Smoothing of a lamp pattern by lateral conduction in the wafer

A lamp-heated wafer receives more power under a lamp than between two lamps. Conduction along the wafer carries part of the excess sideways before it is radiated. The problems below find the temperature ripple that remains and the growth-rate ripple that follows from it.

Conventions and premises. The wafer is a plane plate of thickness d, unbounded in x and y, with faces at z = 0 (bottom) and z = d (top). K is its thermal conductivity. The faces are grey, with total hemispherical emissivities ε_t (top) and ε_b (bottom) that do not depend on temperature, and ε = ε_t + ε_b. σ is the Stefan–Boltzmann constant and k_B the Boltzmann constant. T is the absolute temperature. The surroundings are cold: apart from the lamp light, no radiation arrives at the wafer. Heat exchange with the gas and the heat of reaction are left out of the balance. The lamp pattern is steady and fixed relative to the wafer. The absorbed lamp power per unit area of wafer is q(x, y); it enters through the top face and does not depend on T. An amplitude is half the difference between the maximum and the minimum of a sinusoidal ripple.

Problem 1. The heat balance of a thin sheet

Starting from steady conduction in the plate, derive an equation for the temperature T(x, y) of a sheet in which the variation of temperature across the thickness may be dropped. Take K as constant.

Solution. Inside the plate, steady conduction without internal sources obeys

K (∂²T/∂x² + ∂²T/∂y² + ∂²T/∂z²) = 0.

Integrate over z from 0 to d. With T̄ the average of T over the thickness,

K d (∂²T̄/∂x² + ∂²T̄/∂y²) + K ∂T/∂z|_(z=d) − K ∂T/∂z|_(z=0) = 0.

The face conditions supply the two derivatives. At the top, the heat conducted downwards into the plate is the absorbed power minus the radiated power:

K ∂T/∂z|_(z=d) = q − ε_t σ T_t⁴.

At the bottom, the heat conducted downwards leaves as radiation:

K ∂T/∂z|_(z=0) = ε_b σ T_b⁴.

If T_t, T_b and T̄ are replaced by one temperature T(x, y), the balance becomes

K d (∂²T/∂x² + ∂²T/∂y²) + q − ε σ T⁴ = 0.   (1)

The first term is the net heat brought in along the sheet, per unit area. Problem 6 gives the conditions under which the three temperatures may be identified.

Problem 2. Uniform light and the linear equation

(a) Find the temperature T₀ under uniform absorbed power q₀, and its relative change when q₀ is changed slightly everywhere. (b) Write q = q₀ (1 + η) and T = T₀ (1 + τ), where η and τ depend on position, and find the equation for τ to first order in τ.

Solution. (a) Without lateral gradients, equation (1) gives

q₀ = ε σ T₀⁴.

Taking the logarithm and differentiating gives dq₀/q₀ = 4 dT₀/T₀, so that

dT₀/T₀ = (1/4) dq₀/q₀.

The factor 1/4 comes from the fourth power in the radiation law.

(b) To first order, T⁴ = T₀⁴ (1 + 4τ). Insert this and q₀ = ε σ T₀⁴ into equation (1):

K d T₀ (∂²τ/∂x² + ∂²τ/∂y²) + ε σ T₀⁴ η − 4 ε σ T₀⁴ τ = 0.

Division by 4 ε σ T₀⁴ gives

τ − l² (∂²τ/∂x² + ∂²τ/∂y²) = η/4,   (2)

l² = K d / (4 ε σ T₀³).   (3)

The length l compares two conductances. K d is the conductance of a square of the sheet, for heat flowing from one edge to the opposite edge. The quantity 4 ε σ T₀³ is the increase of radiated power per unit area and per kelvin.

Equation (1) is linear in q, so the expansion requires a small τ and places no separate condition on η. If K depends on temperature, the conduction term is the divergence of K(T) d ∇T. Since ∇T is already of first order, K(T₀) enters equation (3) and the derivative of K does not.

Problem 3. The response to a ripple

The lamp ripple is η(x) = η_p cos(px), with wavelength Λ = 2π/p. Find the temperature ripple, and extend the result to a pattern that varies in both directions. Discuss the limits of long and short wavelength.

Solution. Try τ = τ_p cos(px). The second derivative is −p² τ, so equation (2) becomes (1 + p² l²) τ_p = η_p/4, and

τ_p = (1/4) η_p / (1 + p² l²).   (4)

The temperature ripple is in phase with the lamp ripple. A solution of equation (2) with η = 0 could be added, but a nonzero one is unbounded on an infinite sheet, so (4) gives the bounded response.

For η = η_p cos(p_x x) cos(p_y y), the two second derivatives add up to −(p_x² + p_y²) τ. Equation (4) therefore holds with p² = p_x² + p_y².

For pl → 0 the response tends to η_p/4, the result of Problem 2: each place radiates its own power. For pl → ∞,

τ_p → η_p/(4 p² l²) = η_p ε σ T₀³/(K d p²).

In this limit halving the wavelength divides the temperature ripple by four, and so does making the product K d four times as large at fixed wavelength. The two regimes meet at pl = 1, that is, at Λ = 2πl, where conduction halves the ripple.

Problem 4. The response to a local excess

Find the response of the sheet to an excess of light concentrated on the line x = 0. Use it to find the temperature at the centre of a strip of width w in which η has the constant value η₁, with η = 0 outside. Check that the line response reproduces equation (4).

Solution. Let g(x) satisfy g − l² g″ = δ(x) and vanish at large distance. Away from x = 0 the decaying solutions are proportional to exp(−|x|/l). Integration across x = 0 requires the slope to jump by −1/l². An amplitude A gives the slope A/l just left of the line and −A/l just right of it, so A = 1/(2l) and

g(x) = exp(−|x|/l)/(2l).

By superposition,

τ(x) = (1/4) ∫ g(x − x′) η(x′) dx′,   (5)

with the integral over all x′. The integral of g is 1. Lateral conduction thus replaces the local lamp power by a weighted average whose weight falls by a factor of e over the length l.

At the centre of the strip,

τ(0) = (η₁/4) · 2 ∫₀^(w/2) exp(−u/l)/(2l) du = (η₁/4) [1 − exp(−w/(2l))].

A strip of width w = 2l ln 2 reaches half the response of a uniformly brighter sheet.

For η = η_p cos(px), put x′ = x + u in equation (5). The part odd in u integrates to zero, leaving

τ(x) = (η_p/4) cos(px) ∫₀^∞ exp(−u/l) cos(pu) du/l = (η_p/4) cos(px)/(1 + p² l²),

in agreement with equation (4).

Problem 5. A row of narrow lamp lines

A fraction β of the mean absorbed power falls on narrow parallel lines with spacing Λ; the rest is uniform. Find the difference in τ between a place under a line and a place midway between two lines. Compare it with the contribution of the first harmonic.

Solution. The relative deviation from the mean power is

η(x) = β [Λ Σ_n δ(x − nΛ) − 1],

where n runs over all integers. Define s = Λ/(2l). Equation (5) gives a sum of exponentials from all the lines. For 0 ≤ x ≤ Λ the two geometric series add up to

Σ_n exp(−|x − nΛ|/l) = cosh[(Λ/2 − x)/l]/sinh s,

and hence

τ(x) = (β/4) { s cosh[(Λ/2 − x)/l]/sinh s − 1 }.

Subtract the value at x = Λ/2 from that at x = 0 and use (cosh s − 1)/sinh s = tanh(s/2):

τ(0) − τ(Λ/2) = (β/4) s tanh(s/2).   (6)

The row of lines has the Fourier series η = 2β Σ cos(npx), with n = 1, 2, 3, … and p = 2π/Λ. By equation (4), its nth harmonic gives a temperature ripple of amplitude (β/2)/(1 + n² p² l²). The first harmonic alone contributes the difference β/(1 + p² l²), where pl = π/s.

For s → 0, equation (6) tends to β s²/8, while the first harmonic gives β s²/π². Their ratio is π²/8. Although all harmonics of the light have equal amplitude, those of the temperature then fall as 1/n², so the first harmonic supplies the fraction 8/π² of the difference.

Problem 6. When is the plate thin?

Return to the plate with a temperature that varies over z. Let the uniform state have face temperatures T_t and T_b, and let the absorbed power carry the ripple δq cos(px). Find the temperature ripple to first order in δq, with constant K, and state when equation (4) follows.

Solution. In the uniform state the power radiated by the bottom face must cross the plate, so

K (T_t − T_b)/d = ε_b σ T_b⁴.

Define h_t = 4 ε_t σ T_t³ and h_b = 4 ε_b σ T_b³. Then

T_t/T_b − 1 = (1/4) h_b d/K.

Write the ripple as f(z) cos(px). Conduction requires f″ = p² f. The linearised face conditions are K f′ = h_b f at z = 0 and K f′ = δq − h_t f at z = d. The bottom condition is met by

f(z) = A [cosh(pz) + (h_b/(Kp)) sinh(pz)],

and the top condition then fixes the amplitude at the bottom face:

A = δq / { [Kp + h_t h_b/(Kp)] sinh(pd) + (h_t + h_b) cosh(pd) }.   (7)

Let pd ≪ 1 and h_b d/K ≪ 1. Then sinh(pd) → pd and cosh(pd) → 1, and the denominator becomes

K d p² + h_t + h_b + h_t h_b d/K.

The last term is h_t multiplied by the small number h_b d/K and drops out. The ratio of the face amplitudes,

f(d)/f(0) = cosh(pd) + (h_b/(Kp)) sinh(pd),

tends to 1, and so does T_t/T_b. With one temperature T₀, h_t + h_b = 4 ε σ T₀³ and δq = η_p ε σ T₀⁴, so A/T₀ becomes equation (4). The sheet description thus holds if the thickness is small compared with 1/p and with K/h_b.

Problem 7. From temperature to growth rate

In the kinetic regime let the growth rate be R = R_∞ exp[−E_s/(k_B T)], with a constant activation energy E_s. The prefactor R_∞ contains the precursor pressure, which is uniform over the wafer. (a) Find the relative growth-rate ripple. (b) At fixed lamp ripple, wavelength, K, d, ε and E_s, find the temperature at which the growth ripple is largest.

Solution. (a) Since ln R = ln R_∞ − E_s/(k_B T), differentiation gives

dR/R = [E_s/(k_B T)] dT/T.

With T = T₀ and equation (4), the amplitude ρ_p of the relative growth ripple is

ρ_p = [E_s/(k_B T₀)] · (1/4) η_p / (1 + p² l²).   (8)

This holds to first order, so E_s τ_p/(k_B T₀) must be small as well as τ_p. With a steady pattern fixed to the wafer, the film thickness carries the same relative ripple.

(b) Equation (3) gives p² l² = a/T₀³ with a = K d p²/(4 ε σ). Hence

ρ_p = [E_s η_p/(4 k_B)] · T₀²/(T₀³ + a),

d ln ρ_p/d ln T₀ = 2 − 3T₀³/(T₀³ + a) = 2 − 3/(1 + p² l²).   (9)

The derivative is positive at low temperature, negative at high temperature, and zero at T₀³ = 2a, which means p² l² = 1/2. Below this temperature, heating shortens l and weakens the smoothing; this outweighs the fall of E_s/(k_B T₀). Above it, the fall of E_s/(k_B T₀) prevails.

Problem 8. A germanium wafer in GeH₄

A germanium wafer 500 µm thick is held at 400 °C in GeH₄, and the film grows in the kinetic regime. The absorbed lamp power has a sinusoidal ripple of amplitude 2 percent and wavelength 30 mm. The model assumes a wafer conductivity of 20 W/(m K) at the growth temperature, emissivities of 0.6 for the top face and 0.5 for the bottom face, and an activation energy of 1.5 eV. Find the temperature and growth ripples, check the sheet description, and find the wavelength at which the growth ripple equals 1 percent.

Solution. The absolute temperature is T₀ = 673 K. Equation (3) gives

l = √[K d/(4 ε σ T₀³)] = 11.5 mm.

The wavenumber is p = 2π/Λ = 0.209 mm⁻¹, and p² l² = 5.76. Conduction therefore divides the ripple by 1 + p² l² = 6.76.

Temperature. Without lateral conduction the relative ripple would be η_p/4, an amplitude of 3.37 K. With conduction, equation (4) gives τ_p = 7.39 × 10⁻⁴, an amplitude of 0.498 K.

Growth rate. The factor E_s/(k_B T₀) is 25.9. Equation (8) gives a growth ripple of 1.91 percent; the same first-order formula without lateral conduction gives 12.9 percent. From the full exponential law, the ratio of the largest to the smallest growth rate with conduction is 1.039.

Check of the thickness. Here pd = 0.105. Let T₀ be the bottom-face temperature. The relation of Problem 6 then gives a drop of 0.146 K across the plate in the uniform state. Equation (7) gives relative temperature ripples that are 0.9980 times the sheet value at the bottom face and 1.004 times at the top face. Both agree with the sheet value to within 1 percent.

Lamp lines. Suppose that the given ripple is the first harmonic of a row of narrow lines. Then 2β = η_p, and equation (6) gives a temperature difference of 1.27 K between a place under a line and a place midway between lines. The sinusoidal ripple alone gives 0.995 K from maximum to minimum. The higher harmonics account for the rest.

Wavelength for a given tolerance. Set ρ_p in equation (8) equal to the tolerated ripple ρ and solve for the wavelength:

Λ = 2πl / √[E_s η_p/(4 k_B T₀ ρ) − 1] = 20.9 mm.

At the same lamp amplitude, shorter wavelengths give a smaller growth ripple.

Influence of the conductivity. The compiled thermal conductivity of germanium is 58 W/(m K) (Ioffe Institute, temperature not stated). As it carries no temperature, it serves here to test the sensitivity to the assumed value. Inserted in place of that value, it gives l = 19.5 mm and a growth ripple of 0.730 percent.

The compiled conductivity gives a smaller growth ripple than the assumed one at every lamp wavelength plotted, but the two curves draw together at long wavelengths, where both approach the value without lateral conduction. The plot shows equation (8) against Λ for a lamp ripple of 2 percent and a wafer 500 µm thick at 400 °C, with the emissivities and the activation energy as assumed above. The wavelength at which the growth ripple reaches the tolerated 1 percent moves from 20.9 mm for the assumed conductivity to 35.5 mm for the compiled one.

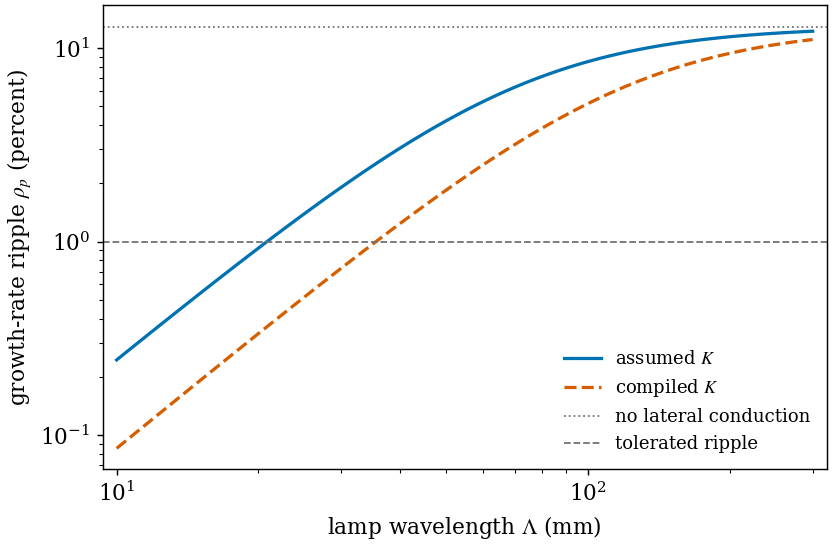

Influence of the temperature. In the model p² l² exceeds 1/2, so by equation (9) the growth ripple rises with temperature at fixed K. Its logarithmic derivative is 1.56: a temperature higher by 1 percent raises the growth ripple by about 1.56 percent of its value.

The result for a thin wafer that radiates to cold surroundings is

δT/T = (1/4)(δq/q)/(1 + p² l²), with l² = K d/[4(ε_t + ε_b) σ T³],

and in the kinetic regime

δR/R = [E_s/(k_B T)] δT/T.